# How fast does the computed atom vibrate?

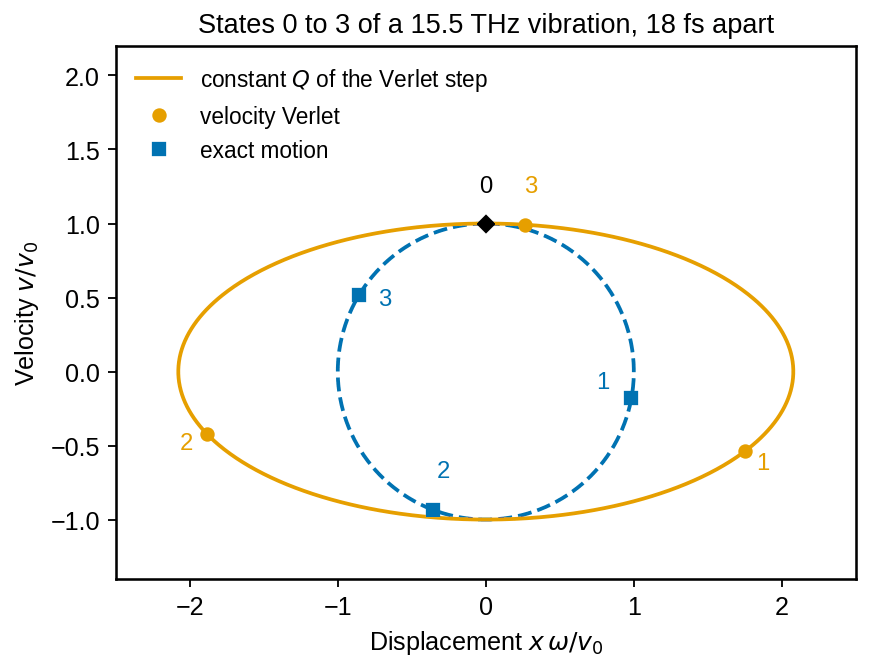

The figure follows a harmonic vibration of 15.5 THz, close to the optical vibration of silicon. Blue squares show the exact motion. Orange circles show what the velocity Verlet algorithm makes of it with a time step of $h = 18$ fs. Here $x$ is the displacement, $v$ the velocity, $v_0$ the starting velocity and $\omega$ the true angular frequency. The frequency of the orange motion isn't plotted, but it can be found from the points.

## What one step does

**1. Both sequences run clockwise from the black diamond.** Where $v$ is positive, $x$ must increase, so the upper half of the diagram is crossed from left to right.

**2. The orange states leave the circle but keep to a closed curve.** In these units the true energy is proportional to the squared distance from the centre, so the exact motion stays on a circle. Verlet conserves a different quantity, $Q$, whose curve is the ellipse. Find the orange state farthest from the centre: its energy is more than three times the starting value. One step later almost all of that excess has gone. The energy error is large, but it can't accumulate, because the ellipse is closed.

**3. Orange 1 lies as far to the right as the blue arc from 0 to 1 is long.** At the start the atom is at equilibrium and feels no force, so Verlet moves it in a straight line by $x_1 = v_0h$. On the horizontal axis that is $\omega h$. The exact state turns through the angle $\omega h$ on a circle of radius 1, which makes an arc of the same length. Read the horizontal position of orange 1, divide by $\omega = 0.0974$ rad/fs, and you recover the 18 fs step.

## The frequency that isn't drawn

**4. After three steps, one sequence has passed the diamond and the other hasn't.** Three steps take 54 fs. A motion that completed exactly one turn in that time would have a frequency of $1/(54\ \text{fs}) = 18.5$ THz. Blue 3 is still on its way up to the diamond, so its frequency is lower, as it should be. Orange 3 is already beyond it, so the computed frequency is higher than 18.5 THz.

**5. The small overshoot gives the value.** Squeeze the figure horizontally until the ellipse becomes a circle. Every Verlet step is now a rotation by the same angle $\theta$, because the same linear rule is applied each time and $Q$ stays constant. Read two lengths: the displacement $d$ of orange 3 and the half-width $A$ of the ellipse. The angle $\varphi$ beyond a full turn, and the computed frequency, follow from

$$\sin\varphi = \frac{d}{A}, \qquad f_{\text{Verlet}} = \frac{1+\varphi/360^\circ}{54\ \text{fs}} .$$

You should arrive at about 18.9 THz, more than a fifth above the true frequency. The estimate is forgiving: an error of 0.05 in $d$ changes it by less than 0.1 THz, since the full turn supplies most of the answer.

**6. The width of the ellipse gives the same frequency without any of the points.** For Verlet, the angle per step obeys $\sin(\theta/2) = \omega h/2$. Orange 1 lies at $A\sin\theta$, which by observation 3 equals $\omega h$. Together these give

$$\cos\frac{\theta}{2} = \frac{1}{A}.$$

Insert your half-width, and $\theta$ comes out slightly above $120^\circ$. That is why three steps slightly exceed one turn. Dividing $\theta/360^\circ$ by 18 fs gives about 19 THz again.

**7. Stretching and speeding up therefore belong together.** A longer time step makes the ellipse wider and brings $\theta$ closer to $180^\circ$. At half a turn per step, $\cos(\theta/2)$ is zero and the half-width becomes infinite. This happens at $\omega h = 2$, or 20.5 fs for this vibration: only 2.5 fs beyond the step used here, the closed curve that kept the motion bounded no longer exists.